> *My spin-wave code adds a small number η to the matrix diagonal so that the diagonalization runs. How do I choose η if I can tolerate a false energy of 10⁻⁴ eV?*

You can read it off, but first find out which kind of zero mode you have. These are linear spin-wave results for a model square-lattice antiferromagnet with spin 1.

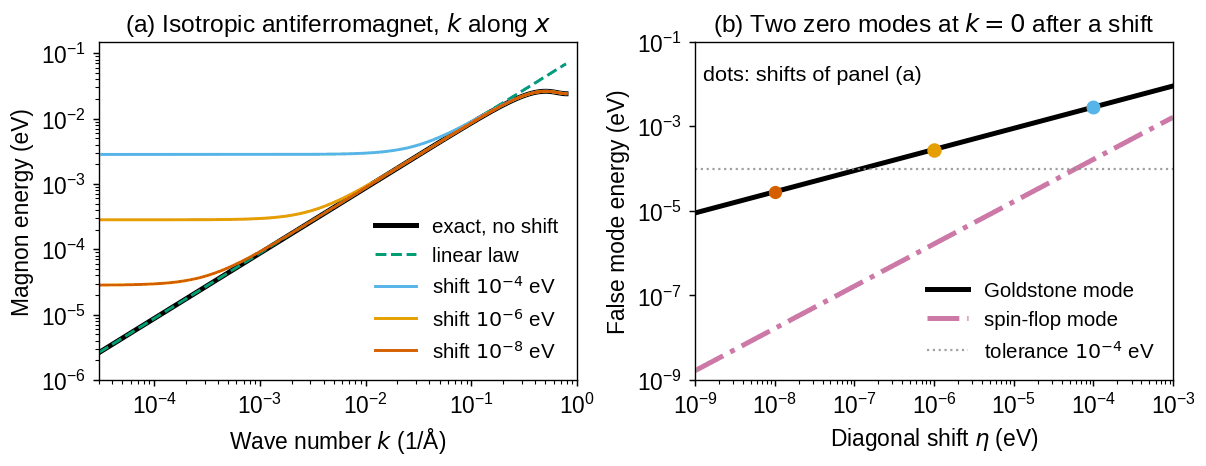

**1. See what the shift does.** In (a), the black curve falls towards zero energy as $k\to0$, while each shifted curve levels off at a false gap. Go from one plateau to the next: η drops by a factor of 100, the gap only by 10. That is a square root. At $k=0$ the unshifted matrix has eigenvalues 0 and 0.08 eV, and the magnon energy is their geometric mean. A small shift therefore gives

$$\varepsilon_{\rm false}\approx\sqrt{(0.08\ \text{eV})\,\eta}.$$

**2. Choose η.** In (b), follow the dotted line to the black one and read η straight below. Stay to the left of that value. Only one of the three dots passes.

**3. Find the usable range of $k$.** Take the passing dot's colour back to (a). Its plateau is near $3\times10^{-5}$ eV, and the linear law has a slope of about 0.09 eV Å, so the two meet at

$$k\approx\frac{3\times10^{-5}}{0.09}\approx3\times10^{-4}\ \text{Å}^{-1}.$$

Gap and linear term add in squares, so the energy there is still too high by a factor $\sqrt2$. Trust the curve only well to the right.

**4. Check the type of zero.** The pink line belongs to an anisotropic version of the magnet, in which a field cancels a finite magnon energy of 0.03 eV. The shift changes that finite energy in proportion to η, hence the steeper line. Its crossing with the dotted line allows a shift roughly 500 times larger.

So for a Goldstone mode, a tolerance ten times tighter costs a factor of 100 in η. And use this η for energies only: on a 32 × 32 grid that includes the zero mode, even $10^{-8}$ eV adds a false 1.38 to the reduction of the ordered moment, more than the whole spin.